Canonical Foldy form of the Poincaré generators

Premises and conventions

Units are such that ħ = c = 1, and the metric has signature (+, −, −, −). Latin indices run from 1 to 3, repeated indices are summed, and ε₁₂₃ = 1. The particle is free, with mass m > 0, positive energy and spin s = 0, 1/2, 1, … Its state is a function φ(p) with 2s + 1 components and squared norm ∫ φ†φ d³p.

The momentum p acts by multiplication. The canonical position is X = i∇, where ∇ has the components ∂ᵢ = ∂/∂pᵢ. The spin S consists of three constant Hermitian matrices, which commute with X and p. Thus

[Xᵢ, pⱼ] = iδᵢⱼ,  [Xᵢ, Xⱼ] = [pᵢ, pⱼ] = 0,  [Sᵢ, Sⱼ] = iεᵢⱼₖSₖ,  S·S = s(s + 1).  (1)

Write E = √(p² + m²), v = ∇E = p/E and L = X×p. The time t is a real parameter. Operator identities are meant on smooth functions that decrease, with all their derivatives, faster than any power of |p|. Since m > 0, E is smooth, and the generators below map this set of functions into itself.

Statement

(a) For every spin s the operators

H = E,  P = p,  J = X×p + S,
K = (XE + EX)/2 − (S×p)/(E + m) − tp  (2)

obey the Poincaré algebra:

[Pᵢ, Pⱼ] = [Pᵢ, H] = [Jᵢ, H] = 0,  (3)

[Jᵢ, Vⱼ] = iεᵢⱼₖVₖ for V = P, J, K,  (4)

[Kᵢ, Pⱼ] = iδᵢⱼH,  [Kᵢ, H] = iPᵢ,  (5)

[Kᵢ, Kⱼ] = −iεᵢⱼₖJₖ.  (6)

(b) The Pauli–Lubanski vector, defined by W⁰ = P·J and W = HJ + P×K, has the components

W⁰ = p·S,  W = mS + p(p·S)/(E + m),  (7)

and its invariant square is

W² ≡ (W⁰)² − W·W = −m²s(s + 1).  (8)

(c) For s = 1/2 the operators (2) are unitarily equivalent to the restrictions to positive energy of the Dirac generators

H_D = α·p + βm,  P_D = p,  J_D = x×p + Σ/2,
K_D = (xH_D + H_D x)/2 − tp.  (9)

Here x = i∇ acts on four-component functions. In 2×2 blocks, α has the Pauli matrices σ in both off-diagonal places, β = diag(1, −1) and Σ = diag(σ, σ).

Proof of (a)

Step 1. A commutation rule. For a matrix function G(p) the product rule gives [Xᵢ, G] = i∂ᵢG. In particular XE = EX + iv, so the boost generator splits as

K = N + Q − tp,  N = EX + iv/2,  Q = −f(E) S×p,  (10)

with f = 1/(E + m). The operator N is the symmetrised product of X and E, and Q is a Hermitian matrix, so K is symmetric. Since E and v commute with G,

[Nᵢ, G] = iE ∂ᵢG.  (11)

Step 2. Translations and rotations. H and P multiply by scalar functions of p and therefore commute. By (1), each of the vectors V = X, p, S satisfies [Jᵢ, Vⱼ] = iεᵢⱼₖVₖ: the term L produces the commutator for X and p, and the term S produces it for S.

By the product rule for commutators, the scalar product of two such vectors commutes with J, and their vector product is again such a vector. Hence E and f(E), which are functions of p², commute with J, and X×p, XE, EX and f S×p are vectors in this sense. This proves (3) and (4).

Step 3. Boosts with translations. Q and tp commute with p and E. Rule (11) then gives

[Kᵢ, Pⱼ] = iE ∂ᵢpⱼ = iδᵢⱼE,  [Kᵢ, H] = iE ∂ᵢE = ipᵢ,

which is (5). It follows that K is conserved: ∂K/∂t + i[H, K] = −p + p = 0.

Step 4. Two boosts. The terms containing t cancel, because

−t([Nᵢ, pⱼ] + [pᵢ, Nⱼ]) = −t(iEδᵢⱼ − iEδᵢⱼ) = 0.

What remains is

[Kᵢ, Kⱼ] = [Nᵢ, Nⱼ] + iE(∂ᵢQⱼ − ∂ⱼQᵢ) + [Qᵢ, Qⱼ].  (12)

In the first term, the part iv/2 of N contributes −(E/2)(∂ᵢvⱼ − ∂ⱼvᵢ), which vanishes because v is a gradient. Therefore

[Nᵢ, Nⱼ] = [EXᵢ, EXⱼ] = i(pᵢXⱼ − pⱼXᵢ) = −iεᵢⱼₖLₖ.  (13)

The second term of (12) equals iEεᵢⱼₖ(∇×Q)ₖ. Leave the function f unspecified for the moment and write f′ = df/dE. With ∇f = f′p/E, ∇×(S×p) = 2S and

p×(S×p) = p²S − p(p·S),  (14)

one finds

E ∇×Q = −2Ef S − f′ [p²S − p(p·S)].  (15)

For the third term let eᵢ be the Cartesian unit vectors, so that (S×p)ᵢ = S·(p×eᵢ). By (1), [a·S, b·S] = i(a×b)·S for numerical vectors a and b. Since (p×eᵢ)×(p×eⱼ) = εᵢⱼₖpₖ p,

[Qᵢ, Qⱼ] = if² εᵢⱼₖpₖ (p·S).  (16)

Inserting (13), (15) and (16) in (12) gives

[Kᵢ, Kⱼ] = −iεᵢⱼₖ [Lₖ + (2Ef + p²f′)Sₖ − (f′ + f²)pₖ(p·S)].  (17)

The bracket equals Jₖ if

2Ef + p²f′ = 1  and  f′ + f² = 0.  (18)

For f = 1/(E + m) the second condition holds by differentiation. Because p² = (E − m)(E + m), the left side of the first is [2E − (E − m)]/(E + m) = 1. This proves (6). The spin matrices entered through their commutators alone, so the proof holds for every s.

For s > 0 the conditions (18) are also necessary. At p ≠ 0 the part of the bracket in (17) transverse to p requires the first, and the longitudinal part then requires the second. Eliminating f′ gives

[1 − (E + m)f] [1 − (E − m)f] = 0.

The two roots never coincide, so a continuous f follows one of them for all E > m. The root 1/(E − m) diverges at p = 0. Among spin terms −f(E) S×p with f smooth down to E = m, the algebra therefore selects the one in (2).

Proof of (b)

Since p·L = 0, the time component is W⁰ = p·S. For the spatial part use p×X = −L and p×v = 0. Equations (10) and (14) give

P×K = −EL − (E − m)S + p(p·S)/(E + m).

Adding HJ = EL + ES removes the orbital term and leaves (7). The part of W transverse to p is m times the transverse spin. The longitudinal part is E times the longitudinal spin, because m + p²/(E + m) = E.

Squaring (7) gives

W·W = m² S·S + (p·S)² [2m/(E + m) + p²/(E + m)²].

The square bracket equals (2m + E − m)/(E + m) = 1. Hence W·W = m²s(s + 1) + (W⁰)², which is (8). Both W² and H² − P² = m² are multiples of the identity, and so they commute with all ten generators.

Proof of (c)

Define the 4×2 matrix u(p) by its upper and lower blocks:

u = n (E + m ; σ·p),  n = 1/√(2E(E + m)).  (19)

From (σ·p)² = p² it follows that u†u = n²[(E + m)² + p²] = 1. The blocks of H_D u are n[m(E + m) + p²] = nE(E + m) and nE σ·p, so H_D u = Eu.

The matrix H_D is Hermitian and traceless, and its square is E². Its eigenvalues E and −E are thus both double, and the projector on positive energy is

uu† = (E + H_D)/(2E).  (20)

Consequently φ → uφ is a unitary map onto the positive-energy Dirac states. It carries H into H_D and P into P_D. With S = σ/2, the operator L + S commutes with E, n and σ·p. Applied to each block of (19), this gives J_D uφ = uJφ.

For the boost, [x, H_D] = iα gives K_D = H_D x + iα/2 − tp. Therefore

K_D uφ = u(EX − tp)φ + i(H_D ∇u + αu/2)φ.  (21)

Differentiating H_D u = Eu gives

αu = vu + (E − H_D)∇u.  (22)

With (22) and then (20), the last bracket in (21) becomes

vu/2 + (E + H_D)∇u/2 = u(v/2 + E u†∇u).

Hence

K_D uφ = u(N + EA − tp)φ,  A = iu†∇u.  (23)

The right side has positive energy, so K_D leaves that subspace invariant.

To evaluate A, use (σ·p)σᵢ = pᵢ + i(σ×p)ᵢ. It shows that u†∇u is the sum of in² σ×p and a real multiple of the unit matrix. Differentiating u†u = 1 shows that u†∇u is anti-Hermitian, so that real multiple is zero. Thus

A = −(σ×p)/[2E(E + m)] = −(S×p)/[E(E + m)].  (24)

Then EA = Q, and (23) reads K_D uφ = uKφ. This proves (c).

Consequences for localisation

Define the centre of energy by

R = [E⁻¹(K + tp) + (K + tp)E⁻¹]/2.

By (10) and (11), the part N contributes E⁻¹N + [N, E⁻¹]/2 = X + iv/(2E) − iv/(2E) = X. The part Q contributes A. Since also x uφ = uXφ + i(∇u)φ,

R = X + A = u†xu.  (25)

The centre of energy is therefore the Dirac coordinate projected on positive energy, and it differs from X by the spin-dependent displacement (24). As A commutes with E, both positions move uniformly: i[H, R] = i[H, X] = v.

The part of x that leads out of the positive-energy subspace follows from (20) and (22):

(1 − uu†) x uφ = i(α − v)uφ/(2E).  (26)

It connects the energy E with −E, so in the Heisenberg picture it carries the factor exp(−2iEt). This is the Zitterbewegung of x. In the symmetrised product in K_D the same part is multiplied by E + (−E) = 0, and the boost generator contains no such oscillation.

Numerical illustration

Take an electron, m = 511.0 keV, with kinetic energy 300 keV and momentum along axis 3. Then E = 811.0 keV and p₃ = 629.8 keV. Let its two-spinor be χ = (cos(θ/2), sin(θ/2)) with θ = π/3, so that ⟨S⟩ = (sin θ, 0, cos θ)/2. The operators Q, A, W⁰ and W are matrix functions of p, and angle brackets denote their expectation values in χ at this momentum.

The Foldy values below come from (7), (8) and (10). The Dirac values are computed with the 4×4 matrices. By (21), the spin term of K_D is iu†(H_D ∇u + αu/2) − iv/2. Inserting (9) in the definition of the Pauli–Lubanski vector gives the time component p·Σ/2 and the spatial part (H_D Σ + i p×α)/2, which are averaged in the four-spinor uχ.

⟨Q₂⟩ = p₃ sin θ/[2(E + m)]:  Foldy 0.2063, Dirac 0.2063

⟨W⁰⟩ = (p₃/2) cos θ:  Foldy 157.4 keV, Dirac 157.4 keV

⟨W₁⟩ = (m/2) sin θ:  Foldy 221.3 keV, Dirac 221.3 keV

⟨W₃⟩ = (E/2) cos θ:  Foldy 202.7 keV, Dirac 202.7 keV

W²/m² = −s(s + 1):  Foldy −3/4, Dirac −0.750

By (24) and (25), the centre of energy is displaced from the canonical position along axis 2, the direction of p×⟨S⟩. With ħ and c restored, the displacement is ħc⟨Q₂⟩/E = 0.0502 pm, which is 0.130 times the reduced Compton wavelength ħ/(mc) = 0.386 pm.

How far can the centre of energy move from the canonical position as the electron is made faster? The plot shows the displacement ⟨A₂⟩ = p₃ sin θ/[2E(E + m)] against the kinetic energy T = E − m at fixed θ = π/3: it rises as √(2T/m) sin θ/(4m) for T ≪ m and falls as sin θ/(2E) for T ≫ m. The maximum between these limits lies at T = 316 keV, close to the example, so the displacement stays well below the reduced Compton wavelength at every energy.

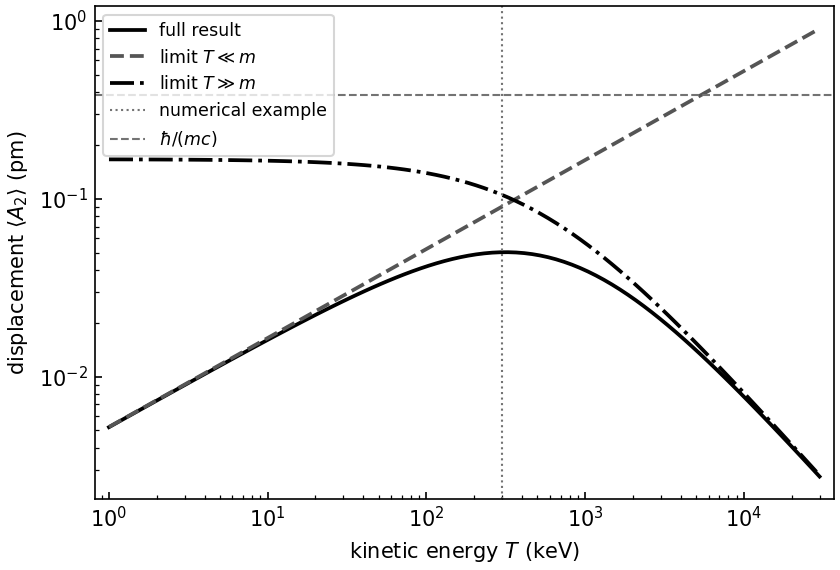

